Charge conjugation for spin 0

1. Premises and conventions

Set ħ = c = 1 until the numerical illustration. The metric is g^μν = diag(1, −1, −1, −1), and repeated Greek indices are summed. Thus ∂^μ = (∂ₜ, −∇) and □ = ∂_μ∂^μ = ∂ₜ² − ∇². A star denotes complex conjugation, ᵀ the transpose and † both together. At each line marked "Predict", work out an answer before reading on.

The results hold under four premises.

(a) φ(t, x) is a smooth, free, classical scalar field of mass m > 0, with complex values. Its Lagrangian density is ℒ = ∂_μφ* ∂^μφ − m²φ*φ, and it obeys the Klein-Gordon equation

(□ + m²)φ = 0.   (1)

(b) The field is periodic in a cube of side ℓ and volume V = ℓ³. Integrals run over this cube, so integration by parts leaves no surface term. Each component of a wave vector is an integer multiple of 2π/ℓ.

(c) The current and the energy-momentum tensor are

j^μ = i(φ* ∂^μφ − φ ∂^μφ*),   (2)

T^μν = ∂^μφ* ∂^νφ + ∂^νφ* ∂^μφ − g^μν ℒ.   (3)

The charge is the pure number Q = ∫ j⁰ d³x. The energy P⁰ and the momentum P are the integrals of T^0ν, which by (3) read

P⁰ = ∫ (|∂ₜφ|² + |∇φ|² + m²|φ|²) d³x,
P = −∫ (∂ₜφ* ∇φ + ∂ₜφ ∇φ*) d³x.   (4)

(d) A wave whose angular frequency has the magnitude E represents one quantum when P⁰ = E. A quantum with Q = +1 is called a particle. A quantum of the same mass with Q = −1 is its antiparticle.

2. The conserved quantities

Predict: which terms survive in the divergence of (2)?

The products of first derivatives cancel, and (1) removes the rest:

∂_μj^μ = i(φ* □φ − φ □φ*) = i(−m² + m²)|φ|² = 0.

In the divergence of (3), the terms with mixed second derivatives cancel against the derivative of the kinetic part of ℒ. What remains is

∂_μT^μν = (□φ* + m²φ*) ∂^νφ + (□φ + m²φ) ∂^νφ*.

The second bracket vanishes by (1), and the first is its complex conjugate. Integrating both conservation laws over the cube shows that Q, P⁰ and P are constant in time.

3. The conjugation map

Define charge conjugation by

φ_c = φ*.   (5)

The operator □ + m² has real coefficients, so the complex conjugate of (1) is (□ + m²)φ_c = 0. The map therefore takes solutions to solutions of the same mass. Applied twice it returns φ. It is antilinear: for a constant λ, the image of λφ is λ*φ_c.

Predict: the map exchanges φ and φ*. What does this exchange do to (2) and to (3)?

The current is antisymmetric under the exchange:

j_c^μ = i(φ ∂^μφ* − φ* ∂^μφ) = −j^μ.

In (3) the first two terms trade places, and ℒ goes into itself. At every point of space and time, then,

j_c^μ = −j^μ,   T_c^μν = T^μν.   (6)

Each solution has a conjugate with the opposite charge, the same energy and the same momentum.

4. Plane waves

Insert a wave proportional to exp(−iωt + ik·x) into (1). This gives ω² = k² + m². Call ω the frequency and k the momentum label of the wave. For a wave vector p, define

E = +√(p² + m²),   p^μ = (E, p),   θ = Et − p·x,

f_p = exp(−iθ)/√(2EV).   (7)

The wave f_p has frequency +E and label p. Its conjugate f_p* is proportional to exp(+iEt − ip·x), so it has frequency −E and label −p.

Predict: does f_p* carry energy −E and momentum −p?

Start with f_p. Since ∂^μθ = p^μ, we have ∂^μf_p = −ip^μ f_p. Also |f_p|² = 1/(2EV), and ℒ = (p_μp^μ − m²)|f_p|² = 0. Equations (2) and (3) become

j^μ = p^μ/(EV),   T^μν = p^μp^ν/(EV).

Multiplying the components j⁰ and T^0ν by V gives Q = 1, P⁰ = E and P = p. By premise (d), f_p is one particle. For f_p*, equation (6) gives at once

j^μ = −p^μ/(EV),   T^μν = p^μp^ν/(EV),

Q = −1,   P⁰ = E,   P = p.   (8)

The answer is no. The negative-frequency wave with label −p is an antiparticle of energy +E and momentum +p. The positive sign of its energy agrees with (4), where the energy density is a sum of squared moduli.

5. The two-component form

To obtain an equation of first order in time, define the column Ψ = (u, v)ᵀ by

u = (mφ + i∂ₜφ)/√(2m),   v = (mφ − i∂ₜφ)/√(2m).   (9)

The field is recovered from u + v = √(2m) φ. Differentiate (9) and use ∂ₜ²φ = ∇²φ − m²φ. With K = −∇²/(2m), the result is

i∂ₜu = (im∂ₜφ + m²φ − ∇²φ)/√(2m) = mu + K(u + v),

i∂ₜv = (im∂ₜφ − m²φ + ∇²φ)/√(2m) = −mv − K(u + v).

Introduce the Pauli matrices acting on this column, written row by row:

τ₁ = [[0, 1], [1, 0]],   τ₂ = [[0, −i], [i, 0]],   τ₃ = [[1, 0], [0, −1]].

Since τ₃ + iτ₂ = [[1, 1], [−1, −1]], the two equations combine into

i∂ₜΨ = HΨ,   H = (τ₃ + iτ₂)K + mτ₃.   (10)

Predict: is the column that belongs to φ* simply Ψ*?

Put φ* in place of φ in (9):

u_c = (mφ* + i∂ₜφ*)/√(2m) = v*,

v_c = (mφ* − i∂ₜφ*)/√(2m) = u*.

The components are conjugated and also exchanged. The exchange is performed by τ₁, so

Ψ_c = τ₁Ψ*.   (11)

Predict: what relation must H satisfy for Ψ_c to obey (10)?

Let H* be the operator whose coefficients in the position representation are the complex conjugates of those of H. The conjugate of (10) is −i∂ₜΨ* = H*Ψ*. Multiply from the left by τ₁ and insert τ₁² = 1:

−i∂ₜΨ_c = (τ₁H*τ₁)Ψ_c.

We therefore need τ₁H*τ₁ to equal −H. The operator K and the matrices τ₃ and iτ₂ are real, so H* = H. The matrix τ₁ anticommutes with τ₂ and τ₃, so τ₁τ₂τ₁ = −τ₂ and τ₁τ₃τ₁ = −τ₃. Every term of H changes sign:

τ₁H*τ₁ = −H.   (12)

Hence i∂ₜΨ_c = HΨ_c, as required.

Now suppose HΨ = ωΨ with real ω. Conjugating, multiplying by τ₁ and using (12) gives HΨ_c = −ωΨ_c. Likewise, −i∇Ψ = kΨ with real k gives −i∇Ψ_c = −kΨ_c, because conjugation reverses the factor i. Both eigenvalues change sign.

6. Eigenvalues and physical quantities

Predict: how can the eigenvalues of H and −i∇ change sign while energy and momentum stay the same?

Take two solutions φ₁ and φ₂ with columns Ψ₁ and Ψ₂. When u₁*u₂ − v₁*v₂ is expanded with (9), the terms in m² and the products of two time derivatives cancel. The mixed terms add:

Ψ₁†τ₃Ψ₂ = i(φ₁* ∂ₜφ₂ − φ₂ ∂ₜφ₁*).   (13)

Set φ₁ = φ and choose for φ₂, in turn, the solutions φ, i∂ₜφ and −i∇φ. Their columns are Ψ, HΨ and −i∇Ψ. Using (1) for the second time derivative, we find

Ψ†τ₃Ψ = |u|² − |v|² = j⁰,

Ψ†τ₃HΨ = |∂ₜφ|² − φ*∇²φ + m²|φ|²,

Ψ†τ₃(−i∇)Ψ = φ* ∇∂ₜφ − ∂ₜφ* ∇φ.

One integration by parts turns each of the last two expressions into the corresponding integrand of (4). Therefore

Q = ∫ Ψ†τ₃Ψ d³x,   P⁰ = ∫ Ψ†τ₃HΨ d³x,   P = ∫ Ψ†τ₃(−i∇)Ψ d³x.   (14)

For a wave with eigenvalues ω and k this says P⁰ = ωQ and P = kQ. Conjugation reverses both factors in each product, so the products are unchanged.

To see this for plane waves, insert f_p and f_p* into (9). With s = 1/(2√(mEV)), their columns are

Ψ₊(p) = s (m + E, m − E)ᵀ exp(−iθ),

Ψ₋(−p) = s (m − E, m + E)ᵀ exp(+iθ).   (15)

The subscript is the sign of the frequency and the argument is the label. Conjugating and exchanging the components gives

τ₁Ψ₋(−p)* = Ψ₊(p).   (16)

Since (m + E)² − (m − E)² = 4mE, the charges are +1 for Ψ₊(p) and −1 for Ψ₋(−p). The latter therefore has energy (−E)(−1) = E and momentum (−p)(−1) = p, in agreement with (8). By (16), its conjugate is the positive-frequency wave whose eigenvalues are the antiparticle's own energy and momentum.

7. The general solution

Expand φ in a Fourier series in the cube. By (1), each coefficient obeys an oscillator equation with angular frequency E ≥ m > 0, whose solutions are combinations of exp(−iEt) and exp(+iEt). Every solution can thus be written with constant amplitudes a_p and b_p as

φ = Σ_p (a_p f_p + b_p* f_p*).   (17)

Insert the corresponding column into (14). Cross terms between different labels vanish on integration. The waves Ψ₊(p) and Ψ₋(p) share a label, but their product through τ₃ is proportional to

(m + E)(m − E) − (m − E)(m + E) = 0.

The diagonal terms remain, with E taken at each p:

Q = Σ_p (|a_p|² − |b_p|²),

P⁰ = Σ_p E (|a_p|² + |b_p|²),   P = Σ_p p (|a_p|² + |b_p|²).   (18)

The conjugate of (17) is Σ_p (b_p f_p + a_p* f_p*). Charge conjugation thus exchanges the particle amplitude a_p with the antiparticle amplitude b_p at the same physical momentum p.

8. Self-conjugate fields

Predict: what current can a field carry if it equals its own conjugate?

If φ_c = φ, then j_c^μ = j^μ, whereas (6) demands j_c^μ = −j^μ. It follows that

j^μ = 0 at every point.   (19)

The condition φ_c = φ says that φ is real. By (11) it is equivalent to v = u*, and by (17) it is equivalent to b_p = a_p. There is then a single independent amplitude for each momentum, and in this sense the quantum is its own antiparticle.

Allowing a constant phase, φ* = exp(iα)φ with real α, gives the same result. The field exp(iα/2)φ is then real, and a constant phase drops out of (2) and (3).

Predict: does Q = 0, conversely, force a field to be self-conjugate?

It does not. For p ≠ 0, take a particle of momentum p and an antiparticle of momentum −p, each with amplitude 1. Their sum is φ = 2 cos(Et) exp(ip·x)/√(2EV). Equation (2) gives j⁰ = 0, but the spatial current is 4p cos²(Et)/(EV), which violates (19).

To build one real quantum of momentum p, choose a_p = b_p = 1/√2 and set all other amplitudes to zero. Equation (18) gives Q = 0, P⁰ = E and P = p. By (7) and (9), the wave is

φ = cos θ/√(EV),   u = v* = (m cos θ − iE sin θ)/√(2mEV).   (20)

Its energy density follows from (4):

T⁰⁰ = [(E² + p²) sin²θ + m² cos²θ]/(EV) = (E² − p² cos 2θ)/(EV).   (21)

Its momentum density is p(1 − cos 2θ)/V. For p ≠ 0 the term cos 2θ integrates to zero over the cube, which confirms P⁰ = E and P = p.

9. Numerical illustration: a neutral pion as a real field

Model a neutral pion as a free real field with an assumed rest energy mc² = 135 MeV. The numbers that follow belong to this model. Take a cube of side ℓ = 10 fm and one quantum in the lowest mode of nonzero momentum along an edge. Restoring ħ and c gives

pc = 2πħc/ℓ = 124.0 MeV,

E = √(p²c² + m²c⁴) = 183.3 MeV.

Predict: how are ∫|u|² d³x and ∫|v|² d³x related for each of the two complex waves in (15), and for the real wave (20)?

For Ψ₊(p) the two integrals are

(E + mc²)²/(4Emc²) = 1.0236 and (E − mc²)²/(4Emc²) = 0.0236.

Their difference is Q = +1. For Ψ₋(−p) they are exchanged, and Q = −1. For the real wave, cos²θ and sin²θ each average to 1/2, so both integrals equal

(E² + m²c⁴)/(4Emc²) = 0.5236,

and Q = 0.

Compared with the real wave, whose integrals ∫|u|² d³x and ∫|v|² d³x coincide, each complex wave keeps the two exactly one unit apart, as the plot against pc at fixed mc² = 135 MeV shows. Conjugation exchanges the upper and lower curves between u and v and so reverses Q, while the self-conjugate wave lies midway between them. The smaller component of a complex wave vanishes at rest and grows with momentum, but it is still small at the marked value pc = 124.0 MeV of the model pion.

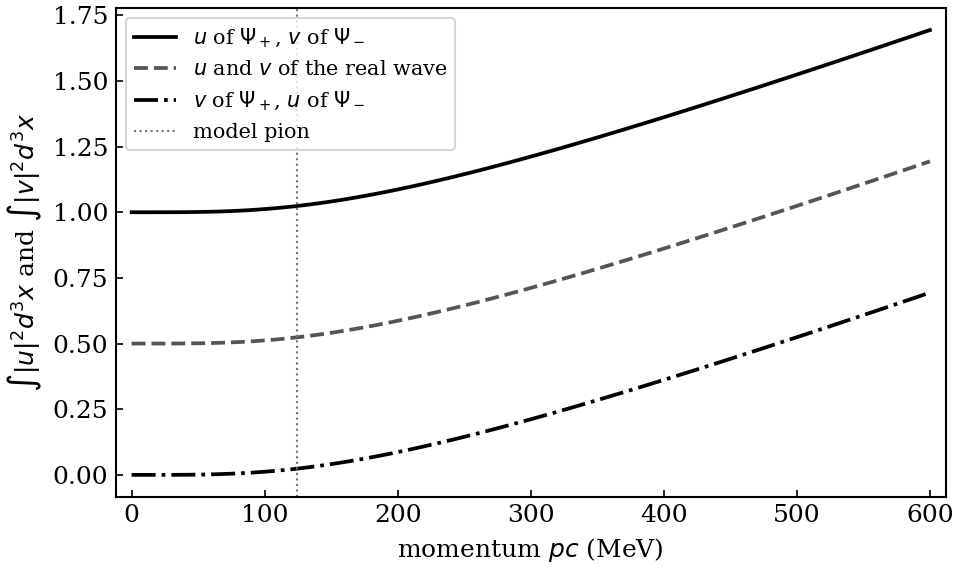

By (21), the energy density of the real wave varies between

m²c⁴/(EV) = 0.0994 MeV/fm³ and (E² + p²c²)/(EV) = 0.267 MeV/fm³,

with the mean E/V = 0.183 MeV/fm³. The model pion thus carries an energy of 183.3 MeV and a momentum of 124.0 MeV/c, while its charge density and current vanish at every point.